# Carrier depletion and heat at a laser facet

Dear colleague,

Surface recombination at the facet of your laser draws electron–hole pairs out of the active layer, and each pair lost there leaves heat behind. Below I derive the carrier density at the facet, the heat released there, and the condition under which the end of the active layer absorbs the laser light.

## Premises and conventions

Let $z$ be the distance from the facet into the cavity, with the facet at $z=0$. I use the following premises.

1. The active layer is undoped and neutral, so electrons and holes share one density $N(z)$. Pairs move along $z$ by ambipolar diffusion with a constant coefficient $D$, and the state is steady.
2. The pump supplies $G$ pairs per volume and time, the same at every $z$.
3. Recombination inside the layer, apart from stimulated emission, has the rate $N/\tau$ with constant $\tau$.
4. The material gain is linear, $g=a(N-N_{tr})$, above and below the transparency density $N_{tr}$. With group velocity $v_g$ and photon density $N_p$ in the active layer, the net stimulated rate per volume is $v_g g N_p$. A negative value means that light generates pairs.
5. $N_p$ counts both travelling directions, is averaged over the standing-wave period, and is uniform over the region considered.
6. The cavity is treated as a half-line. Far from the facet $N$ tends to a plateau $N_{th}>N_{tr}$, which I hold fixed when $N_p$ changes. This leaves out the effect of the depleted ends on the round-trip gain.
7. The facet removes $S\,N(0)$ pairs per area and time, where $S$ is the surface recombination velocity. The equilibrium density is set to zero in this law.
8. Surface recombination is nonradiative, and each pair deposits the energy $E_g$ as heat at the facet. The thermal kinetic energy of the carriers is left out.

## The equation for the depletion

Pair conservation in the steady state reads

$$
D\frac{d^2N}{dz^2}+G-\frac{N}{\tau}-v_g a\,(N-N_{tr})N_p=0. \tag{1}
$$

On the plateau the second derivative vanishes, so the pump rate is

$$
G=\frac{N_{th}}{\tau}+v_g a\,(N_{th}-N_{tr})N_p. \tag{2}
$$

At fixed $N_{th}$, a higher photon density therefore goes with a higher pump rate. Inserting (2) into (1) cancels the terms in $N_{tr}$ and leaves

$$
D\frac{d^2N}{dz^2}=-\left(\frac1\tau+v_g aN_p\right)(N_{th}-N).
$$

Define the depletion $u=N_{th}-N$ and the effective diffusion length

$$
L_e=\sqrt{\frac{D}{1/\tau+v_g aN_p}}. \tag{3}
$$

Since $u''=-N''$, the equation becomes

$$
\frac{d^2u}{dz^2}=\frac{u}{L_e^2}.
$$

Its general solution is $u=A e^{-z/L_e}+B e^{z/L_e}$. The plateau condition requires $u\to0$ at large $z$, so $B=0$. Setting $z=0$ gives $A=N_{th}-N(0)$, and hence

$$
N(z)=N_{th}-\left[N_{th}-N(0)\right]e^{-z/L_e}. \tag{4}
$$

Stimulated emission shortens $L_e$ because it adds a restoring rate: where $N$ falls below the plateau, the stimulated rate falls too, and the uniform pump refills the deficit faster.

## The density at the facet

The pair flux in the direction of increasing $z$ is $-D\,dN/dz$. The flux into the facet is its negative, taken at $z=0$, and must equal the surface loss:

$$
D\left.\frac{dN}{dz}\right|_{0}=S\,N(0). \tag{5}
$$

From (4) the slope at the facet is $[N_{th}-N(0)]/L_e$. Thus

$$
\frac{D}{L_e}\left[N_{th}-N(0)\right]=S\,N(0),
$$

and solving for $N(0)$ gives

$$
\boxed{N(0)=\frac{N_{th}}{1+SL_e/D}} \tag{6}
$$

It is convenient to introduce the diffusion velocity

$$
v_e=\frac{D}{L_e}=\sqrt{D\left(\frac1\tau+v_g aN_p\right)}. \tag{7}
$$

Then $N(0)=N_{th}\,v_e/(v_e+S)$. The depletion is set by the contest between the speed $S$ at which the surface removes pairs and the speed $v_e$ at which diffusion delivers them.

## The heat source

By premise 8 the heat released per area of active-layer facet and per time is

$$
\boxed{H=E_gS\,N(0)=E_gN_{th}\frac{S\,v_e}{S+v_e}} \tag{8}
$$

or, after taking the reciprocal,

$$
\frac1H=\frac{1}{E_gN_{th}}\left(\frac1S+\frac1{v_e}\right). \tag{9}
$$

Delivery and removal act like two resistances in series. Consequently $H$ lies below both $E_gN_{th}S$ and $E_gN_{th}v_e$.

To find how $H$ depends on the light, differentiate (7) and (8):

$$
\frac{dv_e}{dN_p}=\frac{Dv_g a}{2v_e},\qquad
\frac{dH}{dN_p}=E_gN_{th}\frac{S^2}{(S+v_e)^2}\,\frac{Dv_g a}{2v_e}>0. \tag{10}
$$

The heat source rises with photon density. As $N_p\to\infty$ at fixed $S$, (7) gives $v_e\to\infty$, and therefore

$$
H\to H_{sat}=E_gSN_{th}. \tag{11}
$$

In this limit the facet density has recovered to the plateau, and there is no further depletion for the light to remove.

The response to surface treatment follows from the logarithmic derivative of (8):

$$
\frac{S}{H}\frac{\partial H}{\partial S}=\frac{v_e}{S+v_e}=\frac{N(0)}{N_{th}}. \tag{12}
$$

A small fractional reduction of $S$ thus lowers the heat by that fraction times $N(0)/N_{th}$. The more depleted the facet, the weaker the fractional response.

## Where the lost pairs come from

Compare this facet with one that has $S=0$, at the same $G$ and $N_p$. For $S=0$, equations (4) and (6) give $N=N_{th}$ everywhere. The recombination missing from the layer when $S>0$ is, per facet area,

$$
\int_0^\infty\left(\frac1\tau+v_g aN_p\right)(N_{th}-N)\,dz
=\left(\frac1\tau+v_g aN_p\right)L_e[N_{th}-N(0)].
$$

By (3) the prefactor is $D/L_e^2$, so the right-hand side equals $D[N_{th}-N(0)]/L_e=SN(0)$. Every pair lost at the surface is balanced by one recombination missing from the layer. The part of this balance due to reduced net stimulated emission is

$$
f=\frac{v_g aN_p}{1/\tau+v_g aN_p}. \tag{13}
$$

## When the end region absorbs

The gain at the facet is negative when $N(0)<N_{tr}$. With (6) in its velocity form this condition is

$$
N_{th}v_e<N_{tr}(v_e+S),
$$

which rearranges, because $N_{th}>N_{tr}$, to

$$
v_e<v_c,\qquad v_c=\frac{S\,N_{tr}}{N_{th}-N_{tr}}. \tag{14}
$$

Squaring these positive velocities and using (7) gives a condition on the photon density:

$$
N_p<N_c,\qquad N_c=\frac{1}{v_g a}\left(\frac{v_c^2}{D}-\frac1\tau\right). \tag{15}
$$

If $N_c\le0$, the facet does not absorb at any photon density. If $N_c>0$, it absorbs below $N_c$ and amplifies above it. At $N_p=N_c$ the facet density is $N_{tr}$ and the heat is $E_gSN_{tr}$. Since $H$ rises with $N_p$, the facet releases more surface-recombination heat after it has stopped absorbing than before.

When $N(0)<N_{tr}$, the absorbing zone ends where $N(z_t)=N_{tr}$. Equation (4) then gives

$$
z_t=L_e\ln\frac{N_{th}-N(0)}{N_{th}-N_{tr}}. \tag{16}
$$

The net number of photons absorbed in this zone, per facet area and time, is

$$
\Phi=v_g aN_p\int_0^{z_t}(N_{tr}-N)\,dz.
$$

To integrate, write $N_{tr}-N=[N_{th}-N(0)]e^{-z/L_e}-(N_{th}-N_{tr})$. By (16) the exponential at $z_t$ equals $(N_{th}-N_{tr})/[N_{th}-N(0)]$, so

$$
\Phi=v_g aN_p\left\{L_e[N_{tr}-N(0)]-(N_{th}-N_{tr})z_t\right\}. \tag{17}
$$

This flux differs from the missing stimulated emission in (13). The flux $\Phi$ counts net absorption below transparency, whereas (13) also counts gain that is positive but smaller than on the plateau.

## Illustration: a model AlGaInP laser at 650 nm

Take an emission wavelength of 650 nm and a photon density $N_p=$ 10¹⁵ cm⁻³ at the facet. The remaining inputs are assumed parameters of a model laser, so the results belong to that model:

| Assumed parameter | Value |
|---|---|
| Diffusion coefficient $D$ | 5 cm²/s |
| Lifetime $\tau$ | 2 ns |
| Surface recombination velocity $S$ | 10⁵ cm/s |
| Group index $n_g$ | 4 |
| Differential gain $a$ | 5 × 10⁻¹⁶ cm² |
| Plateau density $N_{th}$ | 3 × 10¹⁸ cm⁻³ |
| Transparency density $N_{tr}$ | 2 × 10¹⁸ cm⁻³ |

I also assume that the energy per pair equals the photon energy, $E_g=hc/\lambda=$ 1.91 eV. The group velocity is $v_g=c/n_g=$ 7.49 × 10⁹ cm/s.

The stimulated term is $v_g aN_p=$ 3.75 × 10⁹ s⁻¹, and $1/\tau=$ 5.00 × 10⁸ s⁻¹. Equations (3) and (7) give $L_e=$ 0.343 µm and $v_e=$ 1.46 × 10⁵ cm/s. With $SL_e/D=$ 0.686, equation (6) yields

$N(0)=$ 1.78 × 10¹⁸ cm⁻³.

This is below $N_{tr}$, so the end region absorbs. Its length is $z_t=$ 68.5 nm, and the absorption would disappear at $N_c=$ 2.00 × 10¹⁵ cm⁻³.

The heat source is $H=$ 5.44 × 10⁴ W/cm². At the same $N_{th}$ it starts from 3.06 × 10⁴ W/cm² for $N_p\to0$ and saturates at 9.17 × 10⁴ W/cm² for $N_p\to\infty$.

The plot below shows $H$ against the photon density $N_p$, with $S=$ 10⁵ cm/s, $N_{th}=$ 3 × 10¹⁸ cm⁻³ and the other parameters held at their values in the table. The heat climbs from its low-light limit towards $H_{sat}$. It is still rising at $N_c$, where the facet changes from absorbing on the left to amplifying on the right.

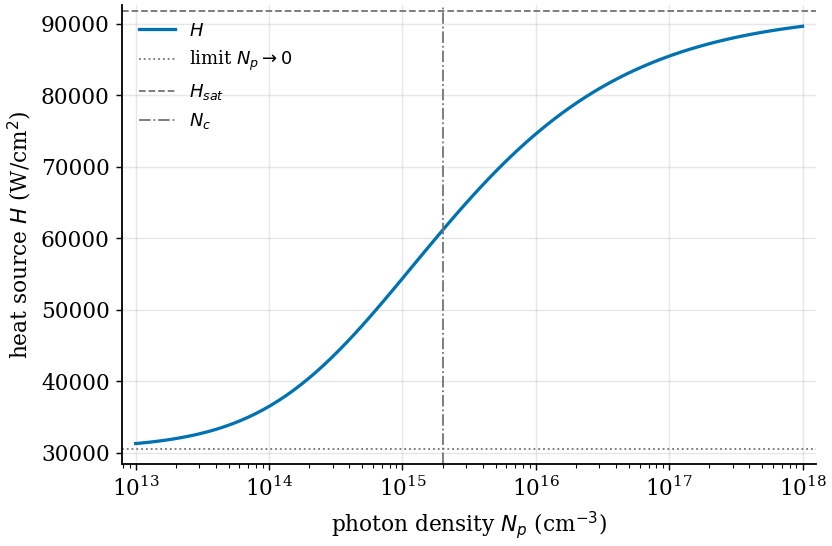

Reduced stimulated emission makes up 88.2 percent of the balance for the lost pairs. The net absorbed flux $\Phi$ is 1.54 percent of the surface loss $SN(0)$.

Halving $S$ at the same $N_p$ and $N_{th}$ lowers the heat to 3.41 × 10⁴ W/cm², which is 62.8 percent of its former value. The facet density then rises to 2.23 × 10¹⁸ cm⁻³, above transparency, and the absorbing zone vanishes.